# Line-edge roughness and the position of a grating target

**On the statement.** A grating target has $N$ lines of length $L$, hence $2N$ edges. Each edge wanders about its ideal straight position with standard deviation $s$ and covariance $s^2e^{-|u|/\xi}$ between points a distance $u$ apart along the line. The edges are mutually independent. The target position is the equally weighted mean of all edge positions. Its random error has the standard deviation

$$\sigma=s\sqrt{\frac{\xi}{NL}}\;\sqrt{g\!\left(\frac{L}{\xi}\right)},\qquad g(a)=1-\frac{1-e^{-a}}{a}.$$

As $L/\xi\to\infty$, $g\to1$ and the leading form is

$$\sigma_0=s\sqrt{\frac{\xi}{NL}}.$$

A long correlation length calls for the full form, so both derivations below keep $g$.

**On "position".** Let $z$ run from $0$ to $L$ along a line, and let $x$ be the direction across the lines. Edge $e$ is found at

$$x_e(z)=X+d_e+\delta_e(z),$$

where $X$ is the displacement of the target, $d_e$ is the known design position and $\delta_e$ is the roughness, with mean zero. The estimate of $X$ is

$$\hat X=\frac{1}{2N}\sum_{e=1}^{2N}\frac1L\int_0^L\left[x_e(z)-d_e\right]dz .$$

Its error is the average of all $\delta_e(z)$. If every line is wider than designed by the same amount $b$, the left edges move by $-b/2$ and the right edges by $+b/2$. These shifts cancel in the sum, so a common width error leaves $\hat X$ unchanged.

**On "rms".** Here $s$ is the standard deviation over the ensemble of edges, measured from the ideal position $X+d_e$. It is neither the roughness of the line width nor the scatter about a straight line fitted to each edge. Since $\sigma$ is proportional to $s$, a roughness quoted as $3s$ yields $3\sigma$.

## First derivation: counting pairs of points

**Step 1, one edge.** The mean displacement of one edge is $m=\frac1L\int_0^L\delta(z)\,dz$. Its variance is the covariance averaged over all pairs of points:

$$\operatorname{Var}m=\frac{1}{L^2}\int_0^L\!\!\int_0^L s^2e^{-|z-z'|/\xi}\,dz\,dz'.$$

**Step 2, why a triangle appears.** The integrand depends on the separation $u=z-z'$ alone. For a given $u$, the point $z'$ can slide over a range of length $L-|u|$ while both points stay on the line. The change of variables from $(z,z')$ to $(u,z')$ has unit Jacobian, so the double integral becomes a single one with the weight $L-|u|$. Positive and negative $u$ contribute equally:

$$\operatorname{Var}m=\frac{2s^2}{L^2}\int_0^L(L-u)\,e^{-u/\xi}\,du .$$

**Step 3, the integral.** Write $E=e^{-L/\xi}$. The two parts are

$$\int_0^L e^{-u/\xi}du=\xi(1-E),\qquad \int_0^L u\,e^{-u/\xi}du=\xi^2(1-E)-\xi LE .$$

Multiply the first by $L$ and subtract the second. The terms in $LE$ cancel, which leaves $\xi L-\xi^2(1-E)$. Hence

$$\operatorname{Var}m=\frac{2s^2\xi}{L}\left[1-\frac{\xi}{L}\left(1-e^{-L/\xi}\right)\right]=\frac{2s^2\xi}{L}\,g\!\left(\frac L\xi\right).$$

**Step 4, all edges.** The estimate averages $2N$ independent edge means of equal variance, so

$$\sigma^2=\frac{\operatorname{Var}m}{2N}=\frac{s^2\xi}{NL}\,g\!\left(\frac L\xi\right).$$

**On the missing factor of two.** The factor 2 in $\operatorname{Var}m$ arises because a point is correlated with neighbours on both sides. The factor 2 in $2N$ arises because a line has two edges. They cancel. For $L/\xi\to\infty$ an edge counts as $L/(2\xi)$ independent readings, and the target counts as $2N\cdot L/(2\xi)=NL/\xi$ of them. Dividing $s^2$ by this number gives $\sigma_0^2$. A target read from one edge per line would have twice the variance.

## Second derivation: filtering a spectrum

**Step 1, the spectrum.** This route starts from the roughness as a sum of waves along the line. The convention is

$$S(k)=\int_{-\infty}^{\infty}C(u)\,e^{-iku}\,du,\qquad C(u)=\int_{-\infty}^{\infty}S(k)\,e^{iku}\,\frac{dk}{2\pi},$$

with $k$ in radians per length and $S$ defined for both signs of $k$. The edge spectrum is taken as the Lorentzian

$$S(k)=\frac{2s^2\xi}{1+k^2\xi^2}.$$

It describes the same roughness as before, because the transform of $s^2e^{-|u|/\xi}$ is

$$s^2\left[\frac{1}{1/\xi+ik}+\frac{1}{1/\xi-ik}\right]=\frac{2s^2\xi}{1+k^2\xi^2}.$$

**Step 2, average across the grating first.** At fixed $z$, form the mean displacement of all edges, $\bar\delta(z)=\frac1{2N}\sum_e\delta_e(z)$. Spectra of independent edges add, and each carries the weight $1/(2N)^2$. The spectrum of $\bar\delta$ is therefore $S(k)/(2N)$. The grating now acts as one virtual edge.

**Step 3, average along the line.** A wave $e^{ikz}$ averaged from $0$ to $L$ is multiplied by

$$H(k)=\frac1L\int_0^Le^{ikz}dz=e^{ikL/2}\,\frac{\sin(kL/2)}{kL/2}.$$

Different wavenumbers of a stationary process are uncorrelated, so their powers add:

$$\sigma^2=\frac1{2N}\int_{-\infty}^{\infty}\frac{2s^2\xi}{1+k^2\xi^2}\,\frac{\sin^2(kL/2)}{(kL/2)^2}\,\frac{dk}{2\pi}.$$

**Step 4, split the integrand.** Two identities are needed:

$$\frac{\sin^2(kL/2)}{(kL/2)^2}=\frac{2(1-\cos kL)}{k^2L^2},\qquad \frac{1}{k^2(1+k^2\xi^2)}=\frac1{k^2}-\frac{\xi^2}{1+k^2\xi^2}.$$

They turn the variance into

$$\sigma^2=\frac{s^2\xi}{\pi NL^2}\int_{-\infty}^{\infty}(1-\cos kL)\left[\frac1{k^2}-\frac{\xi^2}{1+k^2\xi^2}\right]dk .$$

**Step 5, the two integrals.** Integration by parts reduces the first to the Dirichlet integral:

$$\int_{-\infty}^{\infty}\frac{1-\cos kL}{k^2}\,dk=L\int_{-\infty}^{\infty}\frac{\sin kL}{k}\,dk=\pi L .$$

For the second, the inverse transform of the Lorentzian gives

$$\int_{-\infty}^{\infty}\frac{\cos kL}{1+k^2\xi^2}\,dk=\frac{\pi}{\xi}\,e^{-L/\xi}.$$

Its value at $L=0$ is $\pi/\xi$. The second integral is therefore $\pi\xi(1-e^{-L/\xi})$, and

$$\sigma^2=\frac{s^2\xi}{NL^2}\left[L-\xi\left(1-e^{-L/\xi}\right)\right]=\frac{s^2\xi}{NL}\,g\!\left(\frac L\xi\right).$$

**On reading the limit from the spectrum.** The filter $|H|^2$ has the area $2\pi/L$ and narrows around $k=0$ as $L$ grows. In the limit it samples $S(0)=2s^2\xi$, and the variance tends to $S(0)/(2NL)=s^2\xi/(NL)$. The position error of a long target is thus set by the low-frequency end of the spectrum.

## What each route assumes

**Common premises.** Both routes take zero-mean roughness of finite variance, the same $s$ and $\xi$ for every edge, no correlation between edges, and equal weights over the full length. Both use second moments alone, so a Gaussian distribution is not required. Independence of the edges is sufficient; zero correlation is what the sums use.

**The first route.** It needs the covariance for separations up to $L$. What the edge would do beyond the ends of the line does not enter. The triangular weight requires that the covariance depend on separation alone. If it does not, the double integral of Step 1 still holds with the covariance $C(z,z')$, but Step 2 fails.

**The second route.** It treats each edge as a piece of a stationary process on an infinite axis, with a spectral density. For exponential covariance such a process exists, because the Lorentzian is nowhere negative. The route also needs the spectrum down to $k=0$, although a line of finite length contains no complete wave of arbitrarily small $k$.

## Comments on a rough imprinted grating

**On the numbers.** Consider a model of a nanoimprinted resist grating with $s=$ 1 nm, $N=$ 10 lines of length 3000 nm and an assumed correlation length of 1000 nm. The leading form gives $\sigma_0=$ 0.183 nm. The full form gives $\sigma=$ 0.151 nm. The leading form is too large by 21.0 %. With the same $s$, $\xi$ and $N$, other line lengths give:

| $L$ (nm) | $L/\xi$ | $\sigma_0$ (nm) | $\sigma$ (nm) |
|---:|---:|---:|---:|
| 500 | 0.50 | 0.447 | 0.206 |
| 3000 | 3.0 | 0.183 | 0.151 |
| 12000 | 12 | 0.0913 | 0.0874 |
| 60000 | 60 | 0.0408 | 0.0405 |

**On very long correlation.** For $L/\xi\to0$ the expansion $g(a)=a/2-a^2/6+\dots$ gives

$$\sigma\to\frac{s}{\sqrt{2N}} .$$

Each edge then shifts as a rigid whole, and averaging along it gains nothing. This value is also an upper bound, because the covariance never exceeds $s^2$. For the model grating it is 0.224 nm. The leading form crosses the bound when $L<2\xi$, as the first row of the table shows.

The standard deviation of the target position is plotted against the line length $L$ in the full and the leading form, with $s=$ 1 nm, $N=$ 10 and $\xi=$ 1000 nm held fixed. Towards short lines the full form levels off at the bound, while the leading form crosses it at $L=2\xi$ and keeps rising. Towards long lines the two curves merge.

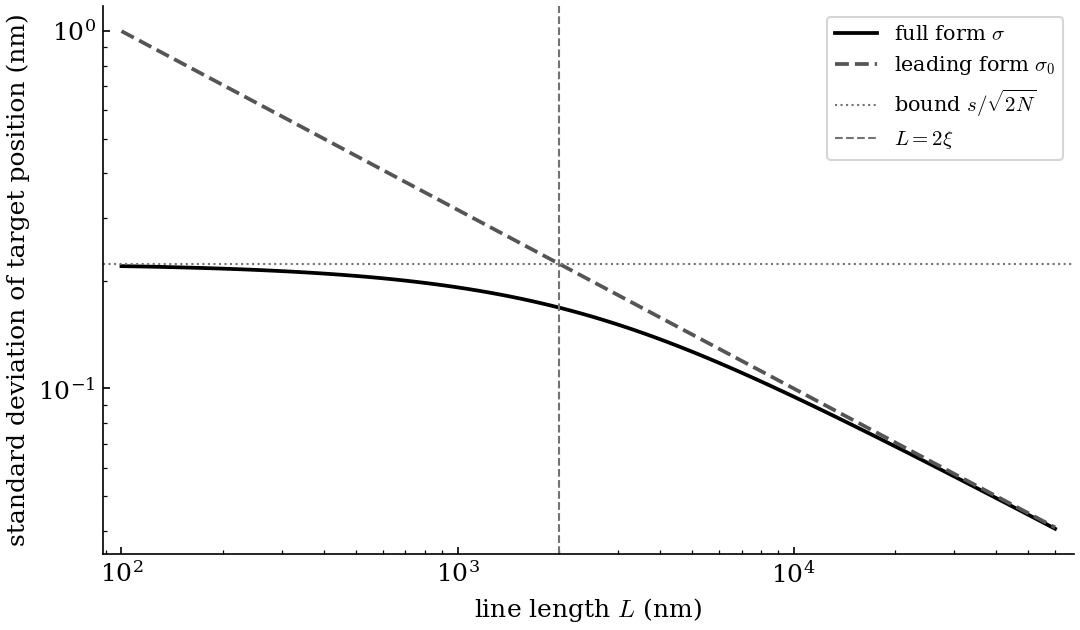

**On "much shorter".** The condition can be given a number. Since $g(a)>1-1/a$, for $a>1$ the ratio obeys $\sigma_0/\sigma<(1-1/a)^{-1/2}$. To keep the excess of $\sigma_0$ below a fraction $p$, it suffices that

$$\frac L\xi\ge\frac{1}{1-(1+p)^{-2}} .$$

For an excess below 5 %, a ratio of 10.8 is enough.

**On dividing a fixed total length.** The leading form depends on the product $NL$ and does not distinguish many short lines from a few long ones. The full form does. At fixed $NL$ the variance is proportional to $g(L/\xi)$, and

$$g'(a)=\frac{1-(1+a)e^{-a}}{a^2}>0,$$

because $e^a>1+a$ for $a>0$. Shorter lines in larger number therefore have the smaller error, provided the added edges are independent. Replacing the 10 lines of 3000 nm by 60 lines of 500 nm keeps $NL$ and lowers $\sigma$ from 0.151 nm to 0.0843 nm.

**On measuring $s$ from a short line.** Suppose the roughness is evaluated about the mean of each edge instead of its ideal position. The slow part that displaces the edge as a whole is then subtracted. Expanding the square gives the expected variance within the line:

$$s_L^2=\left\langle\frac1L\int_0^L(\delta-m)^2dz\right\rangle=s^2-\operatorname{Var}m=s^2\left[1-\frac{2\xi}{L}\,g\!\left(\frac L\xi\right)\right].$$

For the model grating $s_L=$ 0.738 nm, although $s=$ 1 nm. Inserting $s_L$ in place of $s$ would understate the position error. The missing variance is the very part that moves the target.

**On the two edges of one line.** Let the edges of the same line have cross-covariance $\rho\,s^2e^{-|u|/\xi}$, with displacements counted along the same $x$ direction, while different lines stay uncorrelated. The sum of the two edge means then has the variance $2(1+\rho)\operatorname{Var}m$, and

$$\sigma^2=(1+\rho)\,\frac{s^2\xi}{NL}\,g\!\left(\frac L\xi\right).$$

For $\rho=1$ the line meanders at constant width and the variance doubles. For $\rho=-1$ the width fluctuates about a straight centre and the position error vanishes.

**On repeated imprints.** Let a fraction $f$ of the edge variance be copied from the template, identical in each imprint, and let the rest arise afresh each time. Both parts have the same $\xi$. Averaging the target position over $M$ imprints gives the variance $\sigma^2\left[f+(1-f)/M\right]$. The copied part stays as a fixed offset of that target, whatever the value of $M$.

**On "floor".** Independent measurement noise adds its variance to $\sigma^2$, so with equal weights the total error cannot fall below $\sigma$. Other weights can do better. On one edge, take the weight

$$w_*(z)=\frac{\delta_{\rm D}(z)+\delta_{\rm D}(z-L)+1/\xi}{2+L/\xi},$$

where $\delta_{\rm D}$ is the Dirac function and each end point counts in full. The total weight is 1. The covariance of this weighted mean with the edge at any point $z$ is

$$\frac{s^2}{2+L/\xi}\left[e^{-z/\xi}+e^{-(L-z)/\xi}+\left(1-e^{-z/\xi}\right)+\left(1-e^{-(L-z)/\xi}\right)\right]=\frac{2s^2\xi}{L+2\xi}\equiv v_* .$$

It does not depend on $z$. Any other weighted mean of total weight 1 thus has covariance $v_*$ with this one, and its variance is $v_*$ plus the variance of the difference between the two. So $v_*$ is the minimum for one edge. If the edges receive total weights $W_e$ with $\sum_eW_e=1$, the variance is at least $v_*\sum_eW_e^2\ge v_*/(2N)$ by the Cauchy–Schwarz inequality. The floor for all linear unbiased estimates is

$$\sigma_{\min}=s\sqrt{\frac{\xi}{N(L+2\xi)}} .$$

For the model grating it is 0.141 nm, against 0.151 nm for equal weights. Both expressions approach $\sigma_0$ as $L/\xi\to\infty$.

**On overlay.** An overlay reading is the difference between two target positions. If the gratings in the two layers have independent roughness, their variances add. For two gratings with the parameters of the model, the roughness contribution to overlay is $\sqrt2\,\sigma=$ 0.213 nm.